# One height against a whole area

Local exchange at a single point in space, with a frozen core three times as dense as the reference valence density $n_0$. I empty the valence density and follow the exchange potential twice: with the core kept in the functional, and with the core replaced by a constant $W$, fixed so that both agree before anything is removed.

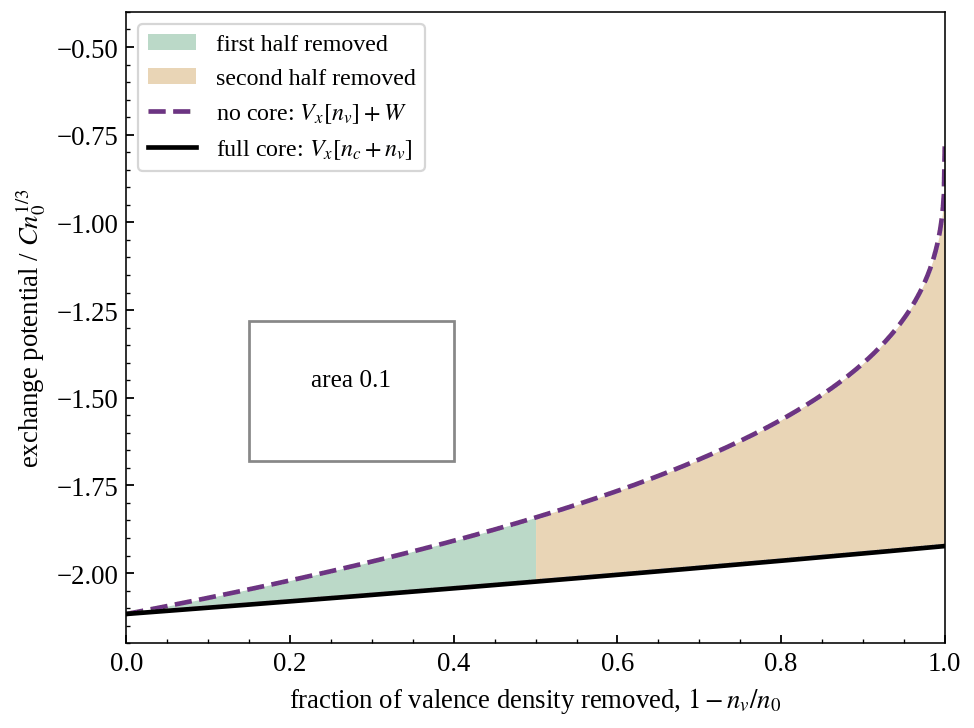

The vertical gap between the curves is the potential error of the coreless model. The shaded area is its energy error per volume, in units of $Cn_0^{4/3}$, where the exchange energy per volume is $-Cn^{4/3}$.

Slater's transition-state rule estimates a removal energy from one eigenvalue at half occupation. Does the same shortcut work for these errors? The colour border marks half removal. I read the gap there and multiply it by the full width, 1.

For the area I need no ruler, because integrating a potential over density gives an energy difference. With $W=-0.783$:

$$
\underbrace{4^{4/3}-3^{4/3}}_{2.023}-1-0.783=0.240 .
$$

My one height delivers only about three quarters of that.

## Where is the missing quarter?

A midpoint height would be exact if the gap grew along a straight line. It bends upward instead, so I suspect the steep right end. Test: give each colour its own midpoint height, times its width of 0.5, and compare with the area from energy differences.

| | gap at midpoint | height × 0.5 | area |
|---|---:|---:|---:|
| green | 0.08 | 0.04 | 0.041 |
| orange | 0.35 | 0.175 | 0.199 |

Green is settled to within my reading. Orange is still short by about 0.02, so what remains of the shortfall sits in the second half, where the dashed curve turns towards the vertical.

The reason is the cube root. The exchange potential goes as $-n^{1/3}$, whose slope diverges as $n\to0$. The dashed curve runs into that point. The solid one never gets near it: its density only falls from $4n_0$ to $3n_0$, and it stays almost straight.

## What I keep from this

The direction of the miss doesn't depend on the factor of three. The curvature of $-n^{1/3}$ is positive and weakens with density, so the gap bends upward for any core density, and its midpoint height always lies below its average.

If the valence density is scaled down uniformly, this holds at every point where there is a core, and so also after integrating over space. For local exchange, then, the potential error at half removal gives a lower bound on the energy error of full removal. A half-emptied shell that looks acceptable doesn't clear the pseudopotential for the bare ion.